# Surface generation velocity of a depleted silicon surface with uniform interface state density

## Problem

A gate-controlled silicon diode is reverse biased, and its gate voltage holds the silicon surface under the gate in depletion. Interface states of uniform density $D_{it}$, counted per area and per energy, fill the band gap at the surface. Find

1. the surface generation velocity $s_g$, defined by $G=n_i s_g$, where $G$ is the number of electron-hole pairs generated per area and time;
2. the rate $G$ and the magnitude $I_s$ of the current that it supplies;
3. the energies of the states that carry the generation, and the fraction of the rate that is lost because the gap is finite;
4. the change in $G$ when small carrier densities $n_s$ and $p_s$ remain at the surface.

**Data**

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 300 K | given |
| Interface state density $D_{it}$ | 10¹⁰ $\mathrm{cm^{-2}\,eV^{-1}}$ | given |
| Depleted gate area $A$ | 10⁻³ $\mathrm{cm^2}$ | given |
| Band gap of Si, $E_g$ | 1.12 eV | compiled value, Wing 2021 |
| Intrinsic density $n_i$ | 10¹⁰ $\mathrm{cm^{-3}}$ | assumed |
| Electron capture coefficient $c_n$ | 4 × 10⁻⁸ $\mathrm{cm^3\,s^{-1}}$ | assumed |
| Hole capture coefficient $c_p$ | 10⁻⁸ $\mathrm{cm^3\,s^{-1}}$ | assumed |
| Residual electrons, part 4: $n_s/n_i$ | 0.05 | assumed |
| Residual holes, part 4: $p_s/n_i$ | 0.05 | assumed |

The intrinsic level $E_i$ at the surface is assumed to lie at mid-gap. Results that use assumed data belong to this model diode.

**Premises.** The carriers are nondegenerate. Each state holds at most one additional electron and exchanges carriers with the two bands, but not with other states. Its energy $E$ is an effective level that has absorbed any degeneracy factor. The coefficients $c_n$ and $c_p$ do not depend on energy, and the emission coefficients keep their equilibrium values under bias. The occupation of the states is steady. In parts 1 to 3 the surface is fully depleted, $n_s=p_s=0$.

## Result

For a gap that is wide compared with $kT$,

$$
\boxed{\,s_g=\frac{\pi}{2}\,kT\,D_{it}\sqrt{c_nc_p},\qquad G=n_is_g,\qquad I_s=qAG\,}
$$

where $q$ is the elementary charge. The answers are:

1. $s_g$ = 8.12 $\mathrm{cm\,s^{-1}}$.
2. $G$ = 8.12 × 10¹⁰ $\mathrm{cm^{-2}\,s^{-1}}$ and $I_s$ = 1.30 × 10⁻¹¹ A.
3. The generation peaks 17.9 meV below $E_i$. Half of it comes from a window 45.6 meV wide, centred on the peak. The finite gap removes a fraction 6.2 × 10⁻¹⁰ of the rate.
4. The residual carriers lower $G$ by 4.03 percent.

## Proof and evaluation

### Emission coefficients

Let $f$ be the probability that a state is occupied by an electron. Per state, electrons are captured at the rate $c_nn_s(1-f)$ and emitted at the rate $e_nf$. Holes are captured at the rate $c_pp_sf$ and emitted at the rate $e_p(1-f)$.

In equilibrium with Fermi level $E_F$,

$$
\frac{1-f}{f}=e^{(E-E_F)/kT},\qquad n_s=n_ie^{(E_F-E_i)/kT},\qquad p_s=n_ie^{-(E_F-E_i)/kT}.
$$

Detailed balance equates capture and emission for each band separately. With $x=(E-E_i)/kT$ this gives

$$
e_n=c_nn_s\frac{1-f}{f}=c_nn_ie^{x},\qquad
e_p=c_pp_s\frac{f}{1-f}=c_pn_ie^{-x}.
$$

The Fermi level has cancelled. By premise, these coefficients also hold under reverse bias.

### Generation by one state

In the depleted surface there is nothing to capture. A state alternates between emitting an electron and emitting a hole, and a steady occupation requires

$$
e_nf=e_p(1-f)\quad\Longrightarrow\quad f=\frac{e_p}{e_n+e_p}.
$$

The pair generation rate of one state is therefore

$$
g(E)=e_nf=\frac{e_ne_p}{e_n+e_p}
=\frac{n_i\,c_nc_p}{c_ne^{x}+c_pe^{-x}}.
$$

Now measure energy from the level at which the two emission coefficients are equal:

$$
y=x+\frac12\ln\frac{c_n}{c_p}.
$$

Then $c_ne^{x}=\sqrt{c_nc_p}\,e^{y}$ and $c_pe^{-x}=\sqrt{c_nc_p}\,e^{-y}$, so that

$$
g=\frac{n_i\sqrt{c_nc_p}}{2\cosh y}.
$$

### Sum over the states

An energy interval $dE=kT\,dy$ contains $D_{it}kT\,dy$ states per area. An antiderivative of $1/(2\cosh y)$ is $\arctan e^{y}$, because

$$
\frac{d}{dy}\arctan e^{y}=\frac{e^{y}}{1+e^{2y}}=\frac{1}{2\cosh y}.
$$

When the band edges lie many $kT$ from the peak, the limits may be moved to infinity, with an error evaluated under part 3. Hence

$$
G=D_{it}kT\,n_i\sqrt{c_nc_p}\int_{-\infty}^{\infty}\frac{dy}{2\cosh y}
=\frac{\pi}{2}\,n_i\,kT\,D_{it}\sqrt{c_nc_p}.
$$

Division by $n_i$ gives the stated $s_g$. If the velocity is instead defined by $G=n_is_0/2$, then $s_0=2s_g$; the rate $G$ is the same in both conventions.

### Part 1: the velocity

The thermal energy is $kT$ = 0.02585 eV. The geometric mean of the capture coefficients is $\sqrt{c_nc_p}$ = 2.00 × 10⁻⁸ $\mathrm{cm^3\,s^{-1}}$. Inserted with their units, the factors give

$s_g=\dfrac{\pi}{2}$ × (0.02585 eV) × (10¹⁰ $\mathrm{cm^{-2}\,eV^{-1}}$) × (2.00 × 10⁻⁸ $\mathrm{cm^3\,s^{-1}}$) = 8.12 $\mathrm{cm\,s^{-1}}$.

The electronvolts cancel, and $\mathrm{cm^{-2}\,cm^3\,s^{-1}}$ leaves $\mathrm{cm\,s^{-1}}$. The intrinsic density does not enter $s_g$; it enters $G$.

### Part 2: rate and current

The generation rate per area is

$G$ = (10¹⁰ $\mathrm{cm^{-3}}$) × (8.12 $\mathrm{cm\,s^{-1}}$) = 8.12 × 10¹⁰ $\mathrm{cm^{-2}\,s^{-1}}$.

Take $G$ to be uniform over the gate area, and let every generated pair be separated and collected by the reverse-biased diode. Each pair then moves one elementary charge through the external circuit, and

$I_s=qAG$ = (1.602 × 10⁻¹⁹ C) × (10⁻³ $\mathrm{cm^2}$) × (8.12 × 10¹⁰ $\mathrm{cm^{-2}\,s^{-1}}$) = 1.30 × 10⁻¹¹ A.

This is the contribution of the interface states under the gate. Generation in the bulk of the depletion region is a separate term and is not included.

### Part 3: the states that matter

The function $1/(2\cosh y)$ has its maximum at $y=0$, which corresponds to

$$
E^*=E_i-\frac{kT}{2}\ln\frac{c_n}{c_p}.
$$

Because $c_n>c_p$ here, the peak lies below $E_i$, by 17.9 meV. At this energy $e_n=e_p$, the state is half occupied, and its rate is

$g_{\max}=\tfrac12 n_i\sqrt{c_nc_p}$ = 100 $\mathrm{s^{-1}}$.

A state above $E^*$ emits its electron quickly but waits for the hole emission that refills it. A state below $E^*$ waits for the electron emission. The slower step limits the rate on either side.

The window $|y|<Y$ contributes the fraction

$$
\frac{2}{\pi}\int_{-Y}^{Y}\frac{dy}{2\cosh y}
=\frac{4}{\pi}\arctan\!\left(\tanh\frac{Y}{2}\right).
$$

It equals one half when $\tanh(Y/2)=\tan(\pi/8)=\sqrt2-1$, that is, when $Y=\ln(1+\sqrt2)$. The full width of this window is $2kT\ln(1+\sqrt2)$ = 45.6 meV.

$E-E_i$, the energy of a state relative to the intrinsic level, is varied in the plot of the rate $g$ of one state in the fully depleted surface, with $T$ = 300 K, $n_i$ = 10¹⁰ $\mathrm{cm^{-3}}$, $c_n$ = 4 × 10⁻⁸ $\mathrm{cm^3\,s^{-1}}$ and $c_p$ = 10⁻⁸ $\mathrm{cm^3\,s^{-1}}$ held fixed. The rate peaks at $E^*$, below $E_i$, and falls off symmetrically on both sides. The area under the curve between the two window edges is half of the total.

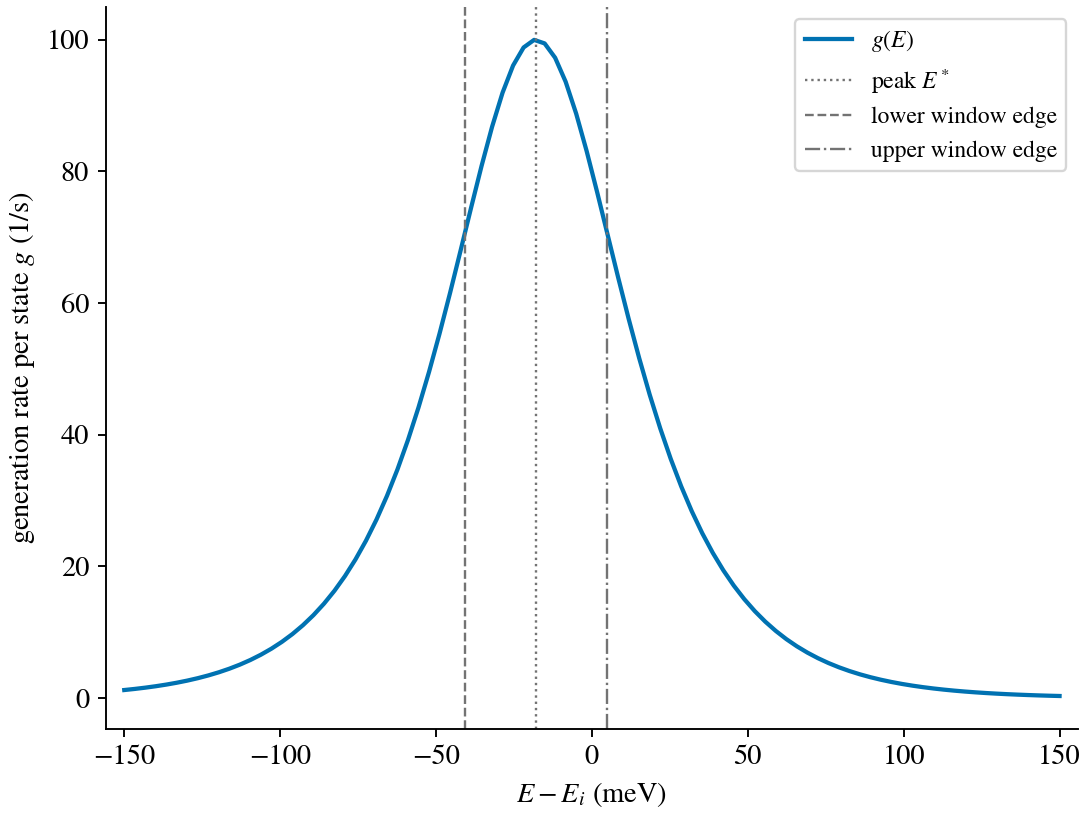

The total can also be written as

$$
G=(\pi kT D_{it})\,g_{\max}.
$$

The depleted surface generates as if $\pi kTD_{it}$ = 8.12 × 10⁸ states per $\mathrm{cm^2}$ all worked at the maximum rate.

For the finite gap, set $X=E_g/(2kT)$, which is 21.7 here. The integration in $x$ now runs from $-X$ to $X$. The omitted tail beyond a distance $Y$ from the peak is $\int_Y^\infty dy/(2\cosh y)=\arctan e^{-Y}$. The distances to the conduction and valence band edges are $X+\tfrac12\ln(c_n/c_p)$ and $X-\tfrac12\ln(c_n/c_p)$. The missing fraction of the rate is thus

$$
\delta=\frac{2}{\pi}\left[\arctan\!\left(\sqrt{\frac{c_p}{c_n}}\,e^{-X}\right)+\arctan\!\left(\sqrt{\frac{c_n}{c_p}}\,e^{-X}\right)\right].
$$

With the data above, $\delta$ = 6.2 × 10⁻¹⁰. This justifies the infinite limits for the model diode.

### Part 4: residual carriers

With carriers present, the steady state equates the net emission of electrons and holes:

$$
e_nf-c_nn_s(1-f)=e_p(1-f)-c_pp_sf.
$$

Solving for $f$ and inserting it on the left gives the net generation rate of one state,

$$
g=\frac{e_ne_p-c_nc_pn_sp_s}{e_n+e_p+c_nn_s+c_pp_s}
=\frac{c_nc_p\,(n_i^2-n_sp_s)}{e_n+e_p+c_nn_s+c_pp_s}.
$$

Define an angle $\theta$ by

$$
\cos\theta=\frac{c_nn_s+c_pp_s}{2n_i\sqrt{c_nc_p}},\qquad 0<\theta\le\frac{\pi}{2},
$$

which requires the right-hand side to be less than 1. The denominator of $g$ becomes $2n_i\sqrt{c_nc_p}\,(\cosh y+\cos\theta)$. With $t=e^y$, the sum over states needs the integral

$$
\int_{-\infty}^{\infty}\frac{dy}{2(\cosh y+\cos\theta)}
=\int_0^\infty\frac{dt}{t^2+2t\cos\theta+1}
=\frac{1}{\sin\theta}\left[\arctan\frac{t+\cos\theta}{\sin\theta}\right]_0^\infty
=\frac{\theta}{\sin\theta}.
$$

The last step uses $\arctan(\cot\theta)=\pi/2-\theta$. Therefore

$$
G(n_s,p_s)=n_i\,kT\,D_{it}\sqrt{c_nc_p}\left(1-\frac{n_sp_s}{n_i^2}\right)\frac{\theta}{\sin\theta}.
$$

For $n_s=p_s=0$ the angle is $\pi/2$, and the formula returns the fully depleted result.

The assumed residual densities give $\cos\theta$ = 0.0625 and $\theta$ = 1.508 rad. The rate is then

$G(n_s,p_s)$ = 7.79 × 10¹⁰ $\mathrm{cm^{-2}\,s^{-1}}$,

which is 4.03 percent below the fully depleted value. Two effects contribute: the factor $1-n_sp_s/n_i^2$ accounts for recombination against generation, and $\theta/\sin\theta<\pi/2$ accounts for the capture of free carriers, which holds up the emission cycle.